# Why does a passively Q-switched microchip laser emit a sech² pulse whose energy ignores the pump?

I have a 200 µm Nd:YVO₄ chip with a SESAM of 10 percent modulation depth. For a fully bleached absorber I was given

$$P(t)\propto \operatorname{sech}^2\!\left(\frac{q_0t}{2T_R}\right),\qquad \tau_p\approx \frac{KT_R}{q_0},\qquad E_{\rm out}=2q_0E_L\frac{l_{\rm out}}{l},$$

with $K$ = 3.53. What is the smallest model in which these hold exactly, and how close does it come to the full rate equations for such a chip?

---

## Answer

Two variables suffice: the circulating power $P$ and the excess gain $u=g-l$.

**Conventions.** All coefficients are power exponents per round trip: gain $g$, nonsaturable loss $l$, its output-coupling part $l_{\rm out}$, and unbleached absorber loss $q_0$. Gain and loss are spread evenly over the round trip time $T_R$, so the cavity holds the energy $PT_R$ and emits the power $l_{\rm out}P$. I read your modulation depth $\Delta R$ as the fractional drop in reflectivity from bleached to unbleached, so $q_0=-\ln(1-\Delta R)$.

**Premises.**

- The pulse starts when the gain reaches the unbleached threshold, $g=l+q_0$.
- The absorber then bleaches at once, at no energy cost, and stays bleached during the pulse.
- Pumping and spontaneous decay are left out during the pulse.

### From the full equations to the small model

The full equations are

$$\dot P=\frac{g-l}{T_R}P,\qquad \dot g=-\frac{gP}{E_L}.$$

To find $E_L$, take a four-level medium whose lower laser level empties at once, with uniform inversion density $N$ over length $d$ and mode area $A$. It stores $h\nu NdA$. Light crosses it twice per round trip, so $g=2\sigma Nd$, where $\sigma$ is the emission cross-section. The stored energy is therefore $E_Lg$ with

$$E_L=\frac{h\nu A}{2\sigma}.$$

For $q_0\ll l$, replace the factor $g$ in the depletion term by $l$:

$$\dot P=\frac{u}{T_R}P,\qquad \dot u=-\frac{l}{E_L}P.$$

This is the small model.

### Closed solution

Dividing the two equations gives $dP/du=-E_Lu/(lT_R)$. Since $P\to0$ at the start, where $u=q_0$,

$$P=\frac{E_L}{2lT_R}\left(q_0^2-u^2\right).$$

The power vanishes again at $u=-q_0$, so **the gain drops by $2q_0$**. Inserting $P$ into the equation for $u$ gives $\dot u=-(q_0^2-u^2)/(2T_R)$. With the peak at $t=0$,

$$u=-q_0\tanh\frac{q_0t}{2T_R},\qquad P=\frac{E_Lq_0^2}{2lT_R}\operatorname{sech}^2\frac{q_0t}{2T_R}.$$

Half the peak power is reached at $q_0|t|/(2T_R)=\ln(1+\sqrt2)$, hence

$$\tau_p=4\ln(1+\sqrt2)\,\frac{T_R}{q_0}.$$

Because $\int\operatorname{sech}^2x\,dx=2$ over the whole line,

$$E_{\rm out}=l_{\rm out}\int P\,dt=2q_0E_L\frac{l_{\rm out}}{l}.$$

**Where did the pump go?** It enters neither the starting gain nor the pulse equations. Suppose that between pulses the absorber recovers and the gain rises at a mean net rate $\rho$. The next pulse then comes after $2q_0/\rho$. Faster refilling brings pulses of the same energy more often.

### Numbers for a model chip

I assume a refractive index of 2, a wavelength of 1.06 µm, $\sigma$ = 10⁻¹⁸ cm², $A$ = 4000 µm², $l$ = 0.5 and $l_{\rm out}$ = 0.45. The chip alone sets the cavity length. Then:

- $q_0$ = 0.105 and $q_0/l$ = 0.211
- $T_R=2nd/c$ = 2.67 ps, with $n$ the refractive index
- $E_L$ = 3.75 × 10⁻⁶ J
- $\tau_p$ = 89.3 ps
- $E_{\rm out}$ = 7.11 × 10⁻⁷ J
- peak output power = 7020 W

### Comparison with the full equations

Keeping $g$ in the depletion term and writing $g_i=l+q_0$, division of the full equations gives

$$P=\frac{E_L}{T_R}\left[g_i-g-l\ln\frac{g_i}{g}\right].$$

The final gain $g_f$ is the other zero of the bracket. Also $\int P\,dt=E_L\ln(g_i/g_f)$, so

$$E_{\rm out}=E_L\frac{l_{\rm out}}{l}(g_i-g_f),\qquad g_i-g_f=2q_0\left(1-\frac{q_0}{3l}+\dots\right).$$

The leading term is the small model's result. Solving for the zero and integrating the pulse numerically gives:

| Quantity | Small model | Full, model chip | Full, $q_0$ ten times smaller |
|---|---|---|---|
| Gain drop $/q_0$ | 2 | 1.877 | 1.986 |
| $\tau_pq_0/T_R$ | 3.525 | 3.764 | 3.550 |
| Peak power $/\,[E_Lq_0^2/(2lT_R)]$ | 1 | 0.8785 | 0.9862 |

For the model chip, the full equations give 6.67 × 10⁻⁷ J and 95.3 ps: a pulse with less energy and a longer duration than the sech² formulas predict. With the shallower absorber at the same loss, all three quantities move towards the small model. The pump is absent from the full pulse equations too, so under the same premises the pulse energy remains independent of pump power beyond the small-$q_0/l$ limit.

The plot below shows the pulse duration, pulse energy and peak power from the full equations, each divided by its small-model value, against the modulation depth at fixed $l$ = 0.5. All three ratios approach 1 for a shallow absorber. As the absorber gets deeper, the pulse becomes longer and less energetic than the small model predicts, and the peak power deviates most.

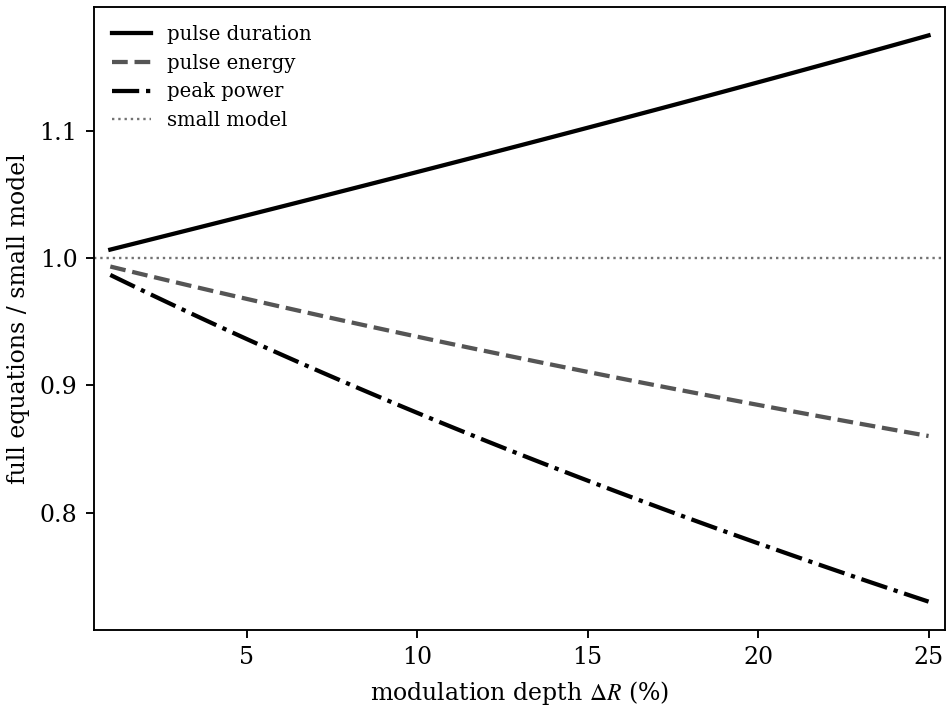

